PRESSURE AND BULK MODULUS OF JELLIUM: KINETIC, EXCHANGE AND CORRELATION TERMS

1. Premises and conventions

• N electrons of mass m and charge −e fill a cube of side L and volume V = L³. The boundary conditions are periodic, and the temperature is zero.
• A uniform background of charge density +en neutralises them, where n = N/V. The background has no energy besides its electrostatic energy.
• When V changes, N stays fixed and the background expands or contracts with the electrons. The system therefore stays neutral and uniform.
• The limit N → ∞ is taken at fixed n. Surface terms drop out of the energy per electron.
• Up to section 9 the state is a single determinant of plane waves. Each wavevector with |k| < kF holds one electron of each spin.
• SI units are used, with the abbreviation q² = e²/(4πε₀). Then a₀ = ħ²/(mq²) and 1 Ry = q²/(2a₀) = ħ²/(2ma₀²).
• E is the total energy and u = E/N is the energy per electron.
• The density parameter rs is a pure number defined by

(4π/3)(rs a₀)³ = 1/n.

• Pressure and bulk modulus are

P = −(∂E/∂V) at fixed N,  B = −V(∂P/∂V) at fixed N.

Positive P means that the energy falls on expansion, so the system pushes outward. Negative P means that an outward pull is needed to hold the volume.

2. Fermi wavevector

Periodic boundary conditions allow one wavevector per volume 8π³/V of k-space. Counting both spins,

N = 2 · [V/(8π³)] · (4π/3)kF³ = V kF³/(3π²),

so kF³ = 3π²n. Multiply by (rs a₀)³ = 3/(4πn):

(kF rs a₀)³ = 9π/4.

Define γ = (9π/4)^(1/3) = 1.919. Then

kF = γ/(rs a₀).

3. Kinetic energy

A plane wave has kinetic energy (1/2)ħ²k²/m. The mean of k² over the filled sphere is

∫₀^kF k⁴ dk / ∫₀^kF k² dk = (3/5)kF².

The kinetic energy per electron follows on inserting kF and ħ²/(2ma₀²) = 1 Ry:

u_k = (3/10)ħ²kF²/m = α/rs² Ry,  α = (3/5)γ² = 2.21.

4. Direct electrostatic energy

For a determinant of orthonormal orbitals, the mean electron–electron repulsion is a direct term plus an exchange term. The direct term is the classical self-energy of the electron density.

Each plane wave has the uniform density 1/V, so the electron density equals n everywhere. Add the electron–background and background–background energies to the direct term. The sum is the classical electrostatic energy of the total charge density −en + en = 0. It vanishes at every V and contributes neither to P nor to B.

The direct term contains the interaction of each orbital with itself. The exchange term contains the same contribution with opposite sign, so both sums may run over all pairs, equal ones included.

5. Exchange energy

Step 1: the density matrix. For one spin and separation s = |r − r′|, the sum over filled plane waves becomes an integral:

ρ(s) = ∫ d³k/(8π³) exp[ik·(r − r′)], taken over |k| < kF.

The angular integral gives 4π sin(ks)/(ks). Hence

ρ(s) = [1/(2π²s)] ∫₀^kF k sin(ks) dk = (sin x − x cos x)/(2π²s³),  x = kF s.

With the spherical Bessel function j₁(x) = (sin x − x cos x)/x² this reads

ρ(s) = [kF³/(2π²)] j₁(x)/x.

Check: j₁(x)/x → 1/3 as x → 0, so ρ(0) = kF³/(6π²) = n/2, the density of one spin.

Step 2: the energy integral. Exchange acts between equal spins. With two spins,

E_x = −(1/2) · 2 · q² ∫∫ d³r d³r′ ρ(s)²/s.

One integration gives V. The other runs over the separation:

E_x/V = −q² ∫₀^∞ 4πs² ds · (1/s) · [kF⁶/(4π⁴)] j₁(x)²/x².

Since s ds = x dx/kF²,

E_x/V = −(q²kF⁴/π³) J,  J = ∫₀^∞ j₁(x)²/x dx.

Step 3: the value of J. Let j₀(x) = sin x/x. Direct differentiation gives

j₀′ = −j₁,  j₁′ = j₀ − 2j₁/x.

Therefore

d(j₀² + j₁²)/dx = −2j₀j₁ + 2j₁j₀ − 4j₁²/x = −4j₁²/x.

The integrand of J is thus the derivative of −(j₀² + j₁²)/4. At x → 0, j₀ → 1 and j₁ → 0. At x → ∞ both vanish. So J = 1/4.

Step 4: per electron. Divide E_x/V = −q²kF⁴/(4π³) by n = kF³/(3π²):

u_x = −3q²kF/(4π).

Insert kF = γ/(rs a₀) and q²/(2a₀) = 1 Ry:

u_x = −β/rs Ry,  β = 3γ/(2π) = 0.916.

The energy per electron in the determinant is

u = α/rs² − β/rs Ry.  (I)

6. Pressure

From the definition of rs, V = N(4π/3)a₀³rs³. At fixed N,

dV/V = 3 drs/rs,  V ∂/∂V = (rs/3) d/drs.

Apply this to E = Nu:

P = −(N/V)(rs/3) du/drs = −(n rs/3) du/drs.  (II)

Equation (II) holds for any u that depends on the volume through rs alone. From (I), du/drs = −2α/rs³ + β/rs² Ry, so

P = n [ (2/3)α/rs² − (1/3)β/rs ] Ry.  (III)

The kinetic part P_k = (2/3)n u_k is positive. The exchange part P_x = (1/3)n u_x is negative.

Zero of the pressure. Setting the bracket to zero gives

r₀ = 2α/β = 4πγ/5 = 4.82.

For rs < r₀ the kinetic term is the larger one and P > 0. For rs > r₀ exchange is the larger one and P < 0.

By (II), r₀ is also a stationary point of u. The second derivative there is

6α/r₀⁴ − 2β/r₀³ = 2α/r₀⁴ > 0,

where β = 2α/r₀ was used. The point is a minimum, with energy

u(r₀) = α/r₀² − 2α/r₀² = −α/r₀² = −15/(16π²) Ry = −0.0950 Ry.

7. The same pressure from a uniform dilation

Stretch every length by a factor λ and keep the occupied plane-wave labels. Each k becomes k/λ. Let T be the kinetic energy and U the total Coulomb energy at λ = 1.

• T contains two inverse lengths, so it becomes T/λ².
• U contains one inverse length, so it becomes U/λ.
• The volume becomes λ³V, so dV/V = 3 dλ at λ = 1.

Then

P = −(1/3)(1/V) d(T/λ² + U/λ)/dλ at λ = 1 = [(2/3)T + (1/3)U]/V.  (IV)

By section 4, U = E_x in the determinant. With T = N u_k and E_x = N u_x, (IV) becomes P = n[(2/3)u_k + (1/3)u_x], which is (III).

The kinetic part of (IV) is also a momentum flux. An electron with wavevector k carries momentum ħk_x at velocity ħk_x/m across a plane normal to x. Summed over all electrons, the flux per area is Σħ²k_x²/(mV). The filled sphere is isotropic, so k_x² averages to k²/3. The sum becomes (2/3)T/V, in agreement with (IV).

8. Bulk modulus

In terms of rs, the definition reads B = −(rs/3) dP/drs. At fixed N, n varies as rs⁻³. The two parts of (III) then scale as follows:

• P_k ∝ rs⁻⁵, so −(rs/3) dP_k/drs = (5/3)P_k.
• P_x ∝ rs⁻⁴, so −(rs/3) dP_x/drs = (4/3)P_x.

Hence

B = (5/3)P_k + (4/3)P_x = n [ (10/9)α/rs² − (4/9)β/rs ] Ry.  (V)

Equivalently, relative to a reference volume V₀ at which the parts are P_k0 and P_x0,

P(V) = P_k0 (V₀/V)^(5/3) + P_x0 (V₀/V)^(4/3).

Check through the chemical potential. Let μ = ∂E/∂N at fixed V, with the background density following n. Since E = V n u(n),

μ = d(nu)/dn = u + n du/dn.

At fixed N, (II) is the same as P = n² du/dn, because n d/dn = −(rs/3) d/drs. So P = nμ − nu. Differentiate:

dP/dn = μ + n dμ/dn − d(nu)/dn = n dμ/dn.

As B = n dP/dn, it follows that B = n² dμ/dn. In the determinant u_k ∝ n^(2/3) and u_x ∝ n^(1/3), so

μ = (5/3)u_k + (4/3)u_x.

One more derivative supplies the factors 2/3 and 1/3:

B = n[(2/3)(5/3)u_k + (1/3)(4/3)u_x] = n[(10/9)u_k + (4/9)u_x],

which is (V).

Value at zero pressure. At r₀, P_x = −P_k, so B = P_k/3 > 0.

Zero of the bulk modulus. The bracket in (V) vanishes at

r_B = (5/2)α/β = (5/4)r₀ = πγ = 6.03.

For r₀ < rs < r_B the pressure is negative while B is positive.

Largest tension. From dP/drs = −3B/rs, P falls with rs below r_B and rises above it. P therefore has its minimum at r_B. There α/r_B² = 3/(5π²) and β/r_B = 3/(2π²), so the bracket in (III) is

2/(5π²) − 1/(2π²) = −1/(10π²).

The density there is n = 3/(4πa₀³π³γ³) = 1/(3π⁵a₀³), because γ³ = 9π/4. Thus

P_min = −Ry/(30π⁷a₀³) = −0.162 GPa.

9. What the sign of B decides

Divide the sample into two halves, each with N/2 electrons and its own neutralising background. Change their volumes to V/2 + v and V/2 − v. The total volume is unchanged, and the energy of the interface is left out as a premise.

The terms linear in v cancel. For a sample of volume V, ∂²E/∂V² = B/V. For each half it is 2B/V. To second order the energy changes by

ΔE = 2 · (1/2)(2B/V)v² = 2Bv²/V.

If B > 0, this small density difference costs energy. If B < 0, it lowers the energy, and the uniform state is unstable against it at fixed total volume. This conclusion requires a background that can deform freely with the electrons.

10. Correlation

Let u_g be the ground-state energy per electron of the same electrons and background, in the limit of section 1. Define the correlation energy per electron by

u_c = u_g − u.

The variational principle gives u_c ≤ 0, since the determinant is one admissible trial state.

u_c/Ry depends on rs alone. To see this, measure lengths in rs a₀. Kinetic operators then carry the factor Ry/rs², and Coulomb terms carry q²/(rs a₀), which is twice Ry/rs. No other parameter remains in the limit of large N.

Equation (II) therefore applies to u_c:

P_c = −(n rs/3) du_c/drs.  (VI)

If u_c rises with rs, P_c is negative.

For the bulk modulus use B_c = −(rs/3) dP_c/drs. The product n rs varies as rs⁻², so

B_c = (n rs²/9)[ d²u_c/drs² − (2/rs) du_c/drs ].  (VII)

A model function is needed for numbers. Take

u_c = −a/(rs + b) Ry,

with the assumed parameters a = 0.88 and b = 7.8. Its derivatives are

du_c/drs = a/(rs + b)² Ry,  d²u_c/drs² = −2a/(rs + b)³ Ry.

Substitution in (VI) and (VII) gives

P_c = −n a rs/[3(rs + b)²] Ry,

B_c = −(2n a rs/9)[ rs/(rs + b)³ + 1/(rs + b)² ] Ry
  = −2n a rs(2rs + b)/[9(rs + b)³] Ry.

Both are negative for positive a and b.

11. Numerical illustration

The density parameter of the jellium model is assumed to be rs = 5.6.

Density and scale:

rs a₀ = 0.296 nm
n = 9.17 × 10²¹ cm⁻³
n × 1 Ry = 20.0 GPa

Energies per electron from (I):

u_k = 0.959 eV
u_x = −2.23 eV

Pressure from (III), with sums formed before rounding:

kinetic: P_k = 0.9395 GPa
exchange: P_x = -1.0907 GPa
sum: P = -0.1513 GPa

Bulk modulus from (V):

kinetic: (5/3)P_k = 1.5658 GPa
exchange: (4/3)P_x = -1.4543 GPa
sum: B = 0.1115 GPa

The density parameter lies between r₀ = 4.82 and r_B = 6.03. This is why P is negative and B positive. With kinetic and exchange terms, the uniform state passes the test of section 9, but an outward pull is needed to hold its volume.

Now add the assumed correlation function:

P_c = -0.1829 GPa, so P + P_c = -0.3342 GPa
B_c = -0.1729 GPa, so B + B_c = -0.0615 GPa

Correlation makes the pressure more negative and reverses the sign of the bulk modulus. In this model the total bulk modulus passes through zero at rs = 5.41, below the assumed value. By section 9, jellium with this correlation energy and a freely deformable background is unstable at rs = 5.6 against separation into denser and more dilute parts.

rs is varied in the plot of pressure and bulk modulus, without and with correlation, while a = 0.88 and b = 7.8 are held fixed. Each bulk modulus passes through zero where the corresponding pressure is lowest, at rs = 6.03 without correlation and at rs = 5.41 with it. The assumed density parameter, marked by the vertical line, lies between these two zeros, where correlation reverses the sign of the bulk modulus.

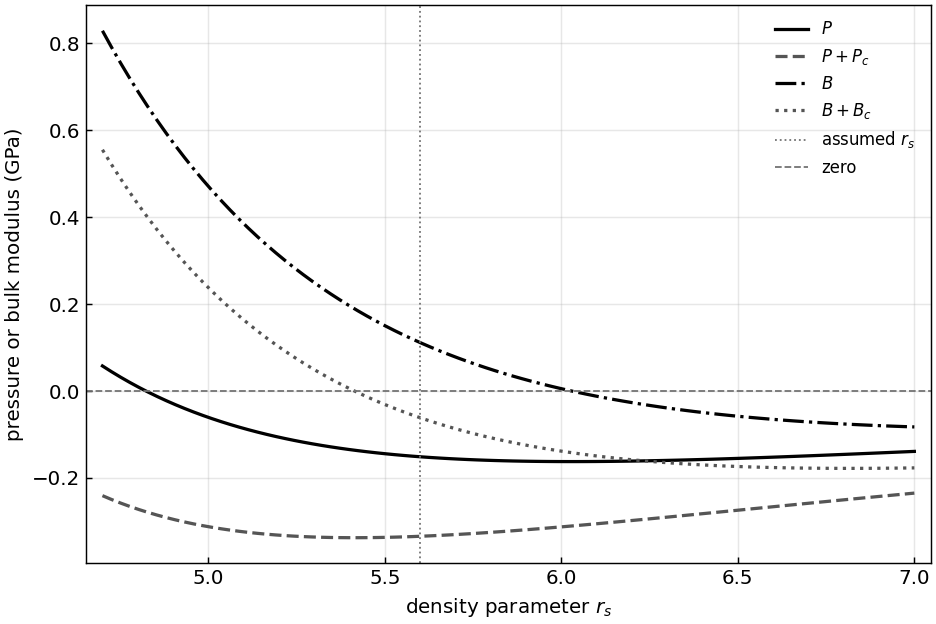

